# Charge overlap in the multipole interaction

**The formula and its conventions.** Two rigid charge densities are described about centres joined by $\mathbf R$, which points from A to B. With $\kappa=1/(4\pi\varepsilon_0)$, their Coulomb energy is

$$V=\kappa\iint\frac{\rho_A(\mathbf r_A)\,\rho_B(\mathbf r_B)}{|\mathbf R+\mathbf r_B-\mathbf r_A|}\,d^3r_A\,d^3r_B.\tag{1}$$

Let $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$, with the Condon–Shortley phase, and let the moments $Q_{lm}=\int\rho\,r^lC_{lm}\,d^3r$ refer to one set of space-fixed axes. The multipole expansion of (1), summed over all indices, is

$$V=\kappa\sum(-1)^{l_1}\sqrt{\frac{(2l_1+2l_2+1)!}{(2l_1)!\,(2l_2)!}}\;Q^A_{l_1m_1}Q^B_{l_2m_2}\frac{C_{l_1+l_2,m}(\hat{\mathbf R})}{R^{l_1+l_2+1}}\begin{pmatrix}l_1&l_2&l_1+l_2\\m_1&m_2&m\end{pmatrix}.\tag{2}$$

The assumption examined here is that the charges do not overlap: each density lies within a sphere about its centre, and the two radii add up to less than $R$.

**At the summation sign: where the assumption enters.** The Taylor series of the kernel of (1) in $\mathbf r_B-\mathbf r_A$ converges for $|\mathbf r_B-\mathbf r_A|<R$. Separate spheres make this convergence uniform over both densities, so the series may be integrated term by term.

**At the rank $l_1+l_2$: why no lower coupling appears.** The term of order $n$ contains the tensor $\partial_{i_1}\cdots\partial_{i_n}(1/R)$. It is symmetric, and it is traceless because $\nabla^2(1/R)=0$ for $R>0$. It therefore has pure rank $n$. It removes the traces from the Cartesian moments of both molecules, leaves the $Q_{lm}$ with $l_1+l_2=n$, and couples them to rank $L=n$. This argument acts on the Taylor series, so it inherits the assumption of separate spheres.

**At the power of $R$: what replaces it under overlap.** Use the Fourier form of the kernel and the plane-wave expansion in spherical Bessel functions $j_l$:

$$\frac1r=\frac1{2\pi^2}\int\frac{e^{i\mathbf k\cdot\mathbf r}}{k^2}\,d^3k,\qquad e^{i\mathbf k\cdot\mathbf r}=\sum_{lm}i^l(2l+1)\,j_l(kr)\,C_{lm}(\hat{\mathbf r})\,C^*_{lm}(\hat{\mathbf k}).$$

Neither restricts the extent of the densities. Each molecule now enters through the form factors

$$\tilde Q_{lm}(k)=\frac{(2l+1)!!}{k^l}\int\rho\,j_l(kr)\,C_{lm}\,d^3r,$$

which tend to $Q_{lm}$ as $k\to0$. Expand the three plane waves belonging to $\mathbf R$, $\mathbf r_B$ and $-\mathbf r_A$. The integral of three harmonics over the directions of $\mathbf k$ is $4\pi$ times two $3j$ symbols, so, with $(-1)!!=1$,

$$V=\kappa\sum\frac{i^{\,l_2-l_1+L}\,(2L+1)}{(2l_1-1)!!\,(2l_2-1)!!}\begin{pmatrix}l_1&l_2&L\\0&0&0\end{pmatrix}\begin{pmatrix}l_1&l_2&L\\m_1&m_2&m\end{pmatrix}C_{Lm}(\hat{\mathbf R})\,\mathcal I,\tag{3}$$

$$\mathcal I=\frac2\pi\int_0^\infty k^{l_1+l_2}\,\tilde Q^A_{l_1m_1}(k)\,\tilde Q^B_{l_2m_2}(k)\,j_L(kR)\,dk.$$

The first $3j$ symbol admits $L=l_1+l_2,\ l_1+l_2-2,\ \dots,\ |l_1-l_2|$.

**At the sign and the square root: recovering (2).** For point multipoles, $\tilde Q_{lm}(k)=Q_{lm}$. With a convergence factor that is removed after integration,

$$\frac2\pi\int_0^\infty k^Lj_L(kR)\,dk=\frac{(2L-1)!!}{R^{L+1}}.$$

Each further factor $k^2$ acts as $-\nabla^2$ on the harmonic function $C_{Lm}/R^{L+1}$ and gives zero, which eliminates the lower $L$. For $L=l_1+l_2$,

$$\begin{pmatrix}l_1&l_2&L\\0&0&0\end{pmatrix}=(-1)^L\frac{L!}{l_1!\,l_2!}\sqrt{\frac{(2l_1)!\,(2l_2)!}{(2L+1)!}}.$$

The phases combine to $(-1)^{l_2+L}=(-1)^{l_1}$, and $(2l-1)!!\,l!=(2l)!/2^l$ turns the remaining factors into the square root of (2).

**At the densities: a model for HCl.** Represent each molecule by a rigid linear rotor with unit axis $\mathbf n$ and, about its centre of mass, the density

$$\rho=Ne\,[\delta^3(\mathbf r)-g(r)]-\mu\,\mathbf n\cdot\nabla g(r),\qquad g(r)=\frac{e^{-r/\lambda}}{8\pi\lambda^3}.\tag{4}$$

This is a point core of $N$ elementary charges $e$ inside a neutralising cloud with a dipolar distortion. The parameters are assumed: $N$ = 8, decay length $\lambda$ = 0.3 Å and dipole moment $\mu$ = 1 D. All numbers below belong to this model.

The Fourier transform of $g$ is $G=(1+k^2\lambda^2)^{-2}$, and the nonzero form factors are

$$\tilde Q_{00}=Ne\,(1-G),\qquad \tilde Q_{1m}=\mu\,C_{1m}(\mathbf n)\,G.$$

Since $\tilde Q_{00}(0)=0$, series (2) reduces to its dipole–dipole term. Any difference between (3) and that term is due to overlap.

**At the radial integral: the correction.** Put $x=R/\lambda$. Two integrals, evaluated from the pole at $k=i/\lambda$, generate those needed:

$$U=\frac2\pi\int_0^\infty G\,j_0(kR)\,dk=\frac1R\left[1-e^{-x}\left(1+\frac x2\right)\right],$$

$$W=\frac2\pi\int_0^\infty G^2j_0(kR)\,dk=\frac1R\left[1-e^{-x}\left(1+\frac{11x}{16}+\frac{3x^2}{16}+\frac{x^3}{48}\right)\right].$$

Here $U$ is the Coulomb integral of a unit cloud with a unit point charge, and $W$ that of two unit clouds. The recurrence relations of the $j_l$ give, with primes for $d/dR$,

$$\frac2\pi\int_0^\infty k^2G^2j_2(kR)\,dk=W''-\frac{W'}R=\frac{3f_2}{R^3},$$

$$\frac2\pi\int_0^\infty k^2G^2j_0(kR)\,dk=-W''-\frac{2W'}R=\frac{3f_0}{R^3},$$

$$\frac2\pi\int_0^\infty kG(1-G)\,j_1(kR)\,dk=W'-U'=\frac{f_1}{R^2}.$$

Differentiation yields the functions $f_L$, labelled by their rank:

$$f_2=1-e^{-x}\left(1+x+\frac{x^2}2+\frac{x^3}6+\frac{x^4}{24}+\frac{x^5}{144}\right),$$

$$f_0=\frac{x^3(3+3x+x^2)}{144}\,e^{-x},\qquad f_1=\frac{x^3(7+x)}{48}\,e^{-x}.$$

Inserting these in (3) and returning to Cartesian vectors gives

$$\begin{aligned}V={}&\kappa N^2e^2\left(\frac1R-2U+W\right)+\frac{\kappa Ne\mu}{R^2}\,f_1\,(\mathbf n_A-\mathbf n_B)\cdot\hat{\mathbf R}\\&+\frac{\kappa\mu^2}{R^3}\Big\{f_2\big[\mathbf n_A\cdot\mathbf n_B-3(\mathbf n_A\cdot\hat{\mathbf R})(\mathbf n_B\cdot\hat{\mathbf R})\big]+f_0\,\mathbf n_A\cdot\mathbf n_B\Big\}.\end{aligned}\tag{5}$$

Equation (5) is the Coulomb energy of the rigid densities (4) at any $R>0$. Its first term is independent of orientation and couples no rotational states.

**At the three functions: what has changed.** The factor $f_2$ weakens the coupling that (2) already contains. The $f_0$ term couples two dipoles to $L=0$, which (2) excludes. By Poisson's equation,

$$f_0=\frac{4\pi R^3}{3}\int g(r)\,g(|\mathbf r-\mathbf R|)\,d^3r,$$

so this term measures the overlap of the clouds directly. The $f_1$ term arises because the dipolar cloud of one molecule reaches the region where the core of the other is incompletely screened. All three corrections carry $e^{-R/\lambda}$, which falls faster than any power of $1/R$. No additional terms of the type in (2) can reproduce them.

**At the matrix elements: rotational energy transfer.** Hold $\mathbf R$ fixed along $z$, and start with rotational quantum numbers $(J_A,J_B)=(1,0)$ and projection $m$ on A. Each Cartesian component of $\mathbf n$ connects $J=0$ to the corresponding real $J=1$ state with matrix element $1/\sqrt3$. The resonant exchange $(1,0)\to(0,1)$ therefore conserves $m$ and has the elements

$$M_0=\frac{\kappa\mu^2}{3R^3}(f_0-2f_2),\qquad M_{\pm1}=\frac{\kappa\mu^2}{3R^3}(f_0+f_2).$$

Define the total coupling as $M=(\sum_m|M_m|^2)^{1/2}$. The multipole limit $f_2=1$, $f_0=0$ gives $M^{\rm mp}=\sqrt{2/3}\,\kappa\mu^2/R^3$. The cross terms $f_0f_2$ cancel in the sum, and the fractional loss of coupling is

$$\Delta=1-\frac{M}{M^{\rm mp}}=1-\sqrt{f_2^2+\tfrac12f_0^2}.$$

Thus $f_2$ changes $M$ in first order in the overlap, while the $L=0$ term enters in second order.

Now take $(1,0)\to(0,0)$, in which A gives its rotational energy to translation. Equation (2) makes this element zero for any two neutral linear rotors: the moments of B with $l_2>0$ average to zero in $J_B=0$, and $Q^B_{00}=0$. The $f_1$ term of (5) supplies, for $m=0$,

$$M'=\frac{\kappa Ne\mu f_1}{\sqrt3\,R^2},\qquad \zeta=\frac{M'}{M^{\rm mp}}=\frac{Ne\lambda}{\sqrt2\,\mu}\,x f_1.$$

**At the numbers: the size for the model HCl pair.**

| $R$ (Å) | $M^{\rm mp}/hc$ (cm⁻¹) | $1-f_2$ | $f_0$ | $\Delta$ | $\zeta$ |
|---|---|---|---|---|---|
| 3.0 | 152 | 0.0608 | 0.0419 | 0.0603 | 1.31 |
| 3.5 | 95.9 | 0.0225 | 0.0165 | 0.0224 | 0.504 |
| 4.0 | 64.2 | 0.00768 | 0.00589 | 0.00767 | 0.177 |
| 5.0 | 32.9 | 7.55 × 10⁻⁴ | 6.14 × 10⁻⁴ | 7.55 × 10⁻⁴ | 0.0179 |

At 3.5 Å, overlap lowers the exchange coupling by 2.24 % and opens the second channel with $M'/hc$ = 48.3 cm⁻¹. The loss $\Delta$ falls to 1/100 at 3.88 Å, whereas $\zeta$ does so at 5.24 Å.

In every row $\zeta$ exceeds $20\Delta$. At large $x$, $\Delta\simeq x^5e^{-x}/144$ and $xf_1\simeq x^5e^{-x}/48$, so

$$\frac\zeta\Delta\to\frac{3}{\sqrt2}\,\frac{Ne\lambda}{\mu},$$

which is 24.5 for the assumed parameters. The new channel is the larger correction because it involves the whole charge $Ne$ of a cloud, whereas the correction to the exchange involves the smaller charge scale $\mu/\lambda$ of its dipolar distortion.

The plot below shows $\zeta$ and $\Delta$ against $R$ on a logarithmic scale, for $N$ = 8, $\lambda$ = 0.3 Å and $\mu$ = 1 D. Both fall almost exponentially and run nearly parallel, as their ratio approaches 24.5. The loss of exchange coupling crosses the horizontal line at 1 % at 3.88 Å, while the new channel $(1,0)\to(0,0)$ stays above it out to 5.24 Å.

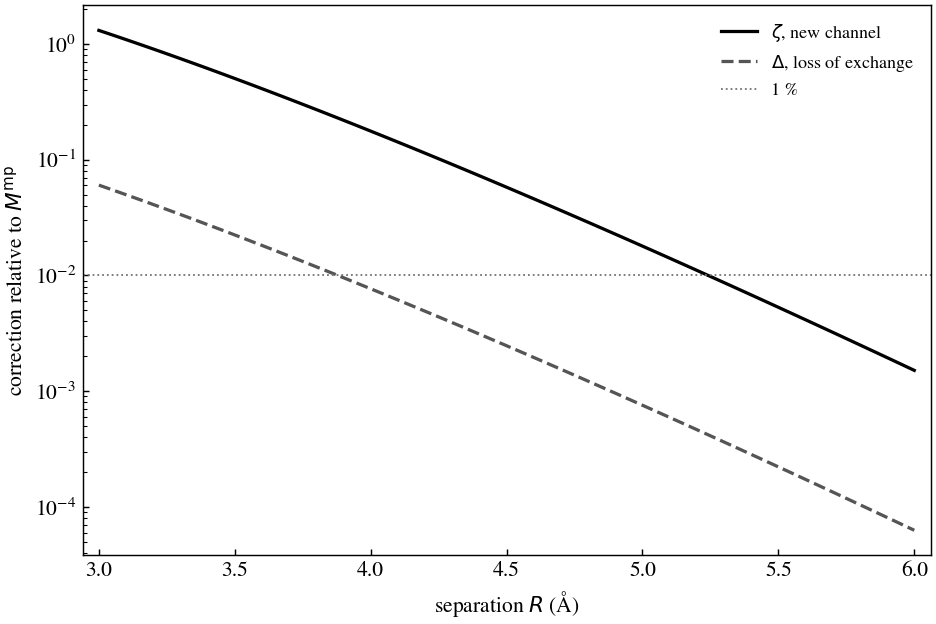

